Dear colleague,

When a negative voltage step of height $V_0$ is applied to the silicon behind an uncharged oxide, the oxide and the plasma sheath share that voltage. You asked how much of it the sheath receives before the ions have moved. The answer needs one length for the oxide, $D=d/K$, where $d$ is its thickness and $K$ its relative permittivity, and one length for the plasma, $s_0$, the sheath thickness that the same step would produce in front of a bare conductor. The sheath thickness is $s=\sqrt{s_0^2+D^2}-D$, and the sheath receives the fraction $(s/s_0)^2$ of $V_0$. Here is the derivation in full.

\section*{Premises and conventions}

I use SI units and write $e>0$ for the elementary charge. All quantities depend on one coordinate $x$, which is zero at the oxide surface and increases into the plasma. The oxide fills $-d<x<0$, and the silicon begins at $x=-d$. The potential is $\phi$, and the field component along $x$ is $E=-d\phi/dx$, so a negative $E$ pushes positive ions towards the wafer. The symbol $V_0$ denotes a positive number: after the step the silicon stands at $-V_0$ relative to the plasma. The premises are these.

\begin{enumerate}
\item Before the step the plasma is uniform and neutral up to the oxide surface, and there is no field anywhere. The electron density is $n$.
\item The step is fast for the ions and slow for the electrons. At the instant considered, every ion is still at its starting position, while the electrons have reached their new equilibrium.
\item The electrons are cold. They have left a layer $0<x<s$ completely, and beyond $x=s$ the plasma is neutral, free of field and at $\phi=0$.
\item The oxide is a linear dielectric with constant $K$. It holds no charge in its volume and none on its surface at $x=0$.
\item The silicon is an equipotential. Its charge forms a sheet at the interface $x=-d$.
\item The fields are electrostatic at the instant considered.
\end{enumerate}

The second and fourth premises make this an initial division. Once ions land on the oxide, its surface is charged and the fourth premise no longer holds.

\section*{The charge left in the sheath}

A BF$_3$ plasma can contain several ion species, so I first show which density matters. Let species $j$ have density $n_j$ and charge number $Z_j$, with $Z_j$ negative for negative ions. Neutrality before the step requires
\begin{equation}
\sum_j Z_j n_j = n .
\label{eq:neutral}
\end{equation}
After the step the ions are where they were and the electrons are gone from $0<x<s$. The charge density there is therefore
\begin{equation}
\rho = e\sum_j Z_j n_j = e n .
\label{eq:rho}
\end{equation}
The density that enters the result is thus the electron density before the step, whatever the mixture of frozen ions. Ion masses do not appear, because no ion has moved. A layer of this kind, with uniform charge density and no electrons, is called a matrix sheath.

\section*{Field and voltage in the sheath}

Gauss's law in the sheath reads
\begin{equation}
\frac{dE}{dx}=\frac{\rho}{\varepsilon_0}=\frac{en}{\varepsilon_0},
\qquad 0<x<s .
\label{eq:gauss}
\end{equation}
The field vanishes in the plasma beyond $x=s$. There is no sheet of charge at the sheath edge, so the field is continuous there and $E(s)=0$. Integrating (\ref{eq:gauss}) from $x$ to $s$ gives
\begin{equation}
E(x)=-\frac{en}{\varepsilon_0}\,(s-x).
\label{eq:field}
\end{equation}
The field is negative, as it must be to push positive ions towards the wafer and electrons away from it. Its magnitude is largest at the oxide surface, where it equals $ens/\varepsilon_0$.

A second integration, with $\phi(s)=0$, gives the potential
\begin{equation}
\phi(x)=-\frac{en}{2\varepsilon_0}\,(s-x)^2 .
\label{eq:phi}
\end{equation}
Differentiating (\ref{eq:phi}) and changing the sign returns (\ref{eq:field}). The voltage across the sheath is
\begin{equation}
V_{\mathrm s}=\phi(s)-\phi(0)=\frac{en s^2}{2\varepsilon_0}.
\label{eq:vs}
\end{equation}

\section*{Field and voltage in the oxide}

The oxide has no volume charge, so $\varepsilon_0KE$ is constant across it, and with constant $K$ the field has a single value $E_{\mathrm{ox}}$. At $x=0$ the normal displacement jumps by the free surface charge per area, which is zero by the fourth premise. Hence
\begin{equation}
\varepsilon_0 K E_{\mathrm{ox}}=\varepsilon_0 E(0^+)=-ens,
\qquad
E_{\mathrm{ox}}=-\frac{ens}{\varepsilon_0 K}.
\label{eq:eox}
\end{equation}
The voltage across the oxide is the magnitude of this field times the thickness:
\begin{equation}
V_{\mathrm{ox}}=\phi(0)-\phi(-d)=\frac{ens\,d}{\varepsilon_0K}
=\frac{ensD}{\varepsilon_0},
\qquad D=\frac dK .
\label{eq:vox}
\end{equation}
Thickness and permittivity enter through $D$ alone. This is the thickness of a vacuum gap that would take the same voltage at the same surface field.

The charge balance can be checked at the other face of the oxide. The field inside the silicon is zero, so Gauss's law at $x=-d$ gives the silicon a sheet charge $\varepsilon_0KE_{\mathrm{ox}}=-ens$ per area. This cancels the positive charge $ens$ per area in the sheath.

\section*{The sheath thickness}

The two voltages add up to the step:
\begin{equation}
V_0=V_{\mathrm s}+V_{\mathrm{ox}}
=\frac{en}{2\varepsilon_0}\left(s^2+2Ds\right).
\label{eq:sum}
\end{equation}
For a bare conductor $D=0$, and (\ref{eq:sum}) defines the reference thickness
\begin{equation}
s_0=\sqrt{\frac{2\varepsilon_0V_0}{en}} .
\label{eq:s0}
\end{equation}
Multiplying (\ref{eq:sum}) by $2\varepsilon_0/(en)$ turns it into a quadratic equation for $s$:
\begin{equation}
s^2+2Ds-s_0^2=0 .
\label{eq:quad}
\end{equation}
The product of its two roots is $-s_0^2$, which is negative, so exactly one root is positive. A thickness must be positive, and completing the square, $(s+D)^2=s_0^2+D^2$, gives
\begin{equation}
s=\sqrt{s_0^2+D^2}-D .
\label{eq:s}
\end{equation}
Equation (\ref{eq:quad}) also shows that $s_0^2-s^2=2Ds>0$. The oxide makes the sheath thinner than it would be on bare silicon.

There is a second route to (\ref{eq:sum}) that does not use the potential profile. Consider a thin slice of the sheath at $x$, with charge $en\,dx$ per area, together with its equal and opposite charge in the silicon. Between these two sheets the displacement has magnitude $en\,dx$. The resulting voltage is $en\,dx/\varepsilon_0$ times the equivalent vacuum distance $D+x$. Electrostatics is linear here, so the contributions of all slices add:
\begin{equation}
V_0=\frac{en}{\varepsilon_0}\int_0^s (D+x)\,dx
=\frac{en}{\varepsilon_0}\left(Ds+\frac{s^2}{2}\right).
\label{eq:moment}
\end{equation}
This is (\ref{eq:sum}) again. It also shows where the factor of two comes from: each slice has the whole oxide between itself and the silicon, but on average only half the sheath.

\section*{The voltage division}

Dividing (\ref{eq:vs}) by $V_0=en s_0^2/(2\varepsilon_0)$ gives the fraction received by the sheath,
\begin{equation}
f=\frac{V_{\mathrm s}}{V_0}=\left(\frac{s}{s_0}\right)^2
=\left(\sqrt{1+\beta^2}-\beta\right)^2,
\qquad \beta=\frac{D}{s_0}.
\label{eq:f}
\end{equation}
The division depends on the single ratio $\beta$. Since $\ln(\sqrt{1+\beta^2}+\beta)=\operatorname{arsinh}\beta$ and $(\sqrt{1+\beta^2}-\beta)(\sqrt{1+\beta^2}+\beta)=1$, an equivalent form is
\begin{equation}
f=e^{-2\operatorname{arsinh}\beta},
\qquad
\frac{df}{d\beta}=-\frac{2f}{\sqrt{1+\beta^2}}<0 ,
\label{eq:exp}
\end{equation}
where the $e$ with an exponent is the base of natural logarithms. The sheath's share therefore falls steadily as $\beta$ grows.

The oxide receives the rest. Dividing (\ref{eq:quad}) by $s_0^2$ and using $s/s_0=\sqrt f$, you find
\begin{equation}
1-f=\frac{V_{\mathrm{ox}}}{V_0}=2\beta\sqrt f .
\label{eq:rest}
\end{equation}
Because $f<1$ for any oxide of finite thickness, the oxide's share is smaller than $2\beta$. As $\beta\to0$, $f\to1$ and the ratio of the oxide's share to $\beta$ tends to 2. For large $\beta$, write
\begin{equation}
\sqrt f=\frac{1}{\sqrt{1+\beta^2}+\beta}<\frac{1}{2\beta},
\label{eq:thick}
\end{equation}
so that $f<1/(4\beta^2)$. The ratio of the two sides of this inequality tends to 1 as $\beta\to\infty$.

The crossover between these limits can be placed at $f=1/2$. Equation (\ref{eq:rest}) then gives $1/2=2\beta/\sqrt2$, or
\begin{equation}
\beta_{1/2}=\frac{1}{2\sqrt2},
\qquad
d_{1/2}=\frac{K s_0}{2\sqrt2}.
\label{eq:half}
\end{equation}
An oxide thinner than $d_{1/2}$ leaves more than half of the step to the sheath, because $f$ decreases with $\beta$.

The two shares cross at $\beta_{1/2}=$ 0.354, with most of the step across the sheath to the left of the crossing and most of it across the oxide to the right. The curves show $f$ and $1-f$ from (\ref{eq:f}) against $\beta$ on a logarithmic scale; no other parameter has to be fixed.

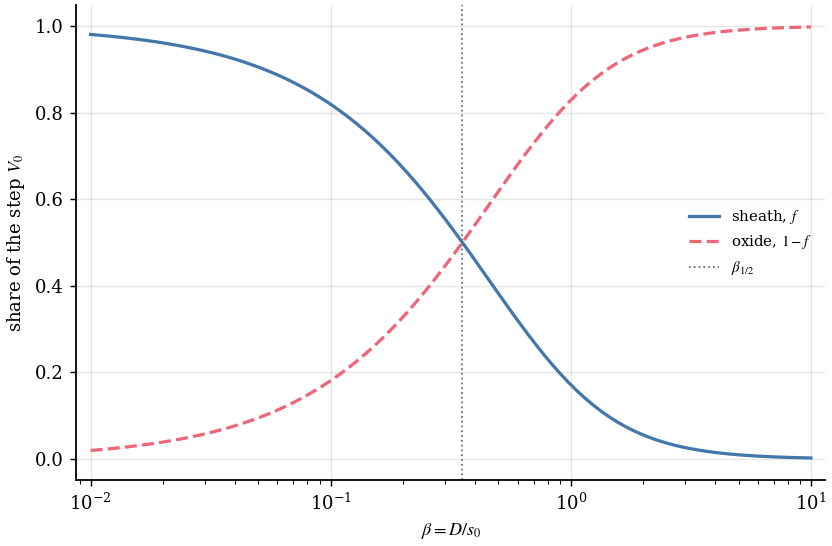

\section*{Choosing the step and comparing capacitors}

You may want to fix the sheath voltage and ask for the step that produces it. Define the voltage
\begin{equation}
V_D=\frac{enD^2}{2\varepsilon_0},
\label{eq:vd}
\end{equation}
which is the voltage of a matrix sheath of thickness $D$. From (\ref{eq:vs}), $s=D\sqrt{V_{\mathrm s}/V_D}$. Inserting this into (\ref{eq:vox}) gives $V_{\mathrm{ox}}=2\sqrt{V_DV_{\mathrm s}}$, and therefore
\begin{equation}
V_0=V_{\mathrm s}+2\sqrt{V_DV_{\mathrm s}} .
\label{eq:inverse}
\end{equation}
The oxide voltage grows as the square root of the sheath voltage. Since $\beta^2=V_D/V_0$, a higher step at the same electron density gives the sheath a larger share. A higher electron density at the same step gives it a smaller one.

This nonlinearity settles which capacitance belongs in a divider formula. The sheath charge per area is $Q=ens$, so (\ref{eq:vs}) becomes $V_{\mathrm s}=Q^2/(2en\varepsilon_0)$. Two different capacitances per area follow:
\begin{equation}
\frac{Q}{V_{\mathrm s}}=\frac{2\varepsilon_0}{s},
\qquad
\frac{dQ}{dV_{\mathrm s}}=\frac{\varepsilon_0}{s}.
\label{eq:caps}
\end{equation}
The oxide has the single value $Q/V_{\mathrm{ox}}=\varepsilon_0/D$. For the whole step, the ratio of total charge to total voltage applies. The series rule then gives
\begin{equation}
\frac{V_{\mathrm s}}{V_0}=\frac{s/2}{s/2+D}=\frac{s}{s+2D}.
\label{eq:series}
\end{equation}
By (\ref{eq:quad}), $s_0^2=s(s+2D)$, so this equals $(s/s_0)^2$ and agrees with (\ref{eq:f}).

For two steps of slightly different height, applied to the same initial plasma, the differential capacitance applies instead. Differentiating (\ref{eq:inverse}) and using $\sqrt{V_D/V_{\mathrm s}}=D/s$ gives
\begin{equation}
\frac{dV_{\mathrm s}}{dV_0}=\frac{1}{1+D/s}=\frac{s}{s+D}.
\label{eq:diff}
\end{equation}
If you used $\varepsilon_0/s$ for the whole step, you would obtain $s/(s+D)$ in place of $s/(s+2D)$ and assign too much voltage to the sheath.

\section*{Your oxide at the stated step}

Take an oxide of thickness 1000 nm on silicon, with a step of 1000 V in a BF$_3$ plasma. I treat the silicon dioxide as a model oxide with an assumed relative permittivity of 3.9, and the plasma as one with an assumed initial electron density of 10¹⁰ cm$^{-3}$. The numbers below belong to this model.

The equivalent vacuum thickness of the oxide is $D=$ 256 nm. Equation (\ref{eq:s0}) gives $s_0=$ 3.32456 mm, and (\ref{eq:s}) gives $s=$ 3.32430 mm. The sheath's share follows from (\ref{eq:f}):
\begin{equation}
f=\left(\frac{s}{s_0}\right)^2=\mbox{0.99985} .
\label{eq:number}
\end{equation}
The sheath receives 999.85 V, and by (\ref{eq:vox}) the oxide receives 0.154 V, less than a thousandth of the step. For the same step and plasma, (\ref{eq:half}) puts equal division at an oxide thickness of 4.58 mm. In this model, then, your oxide leaves the initial sheath voltage within one volt of the applied step.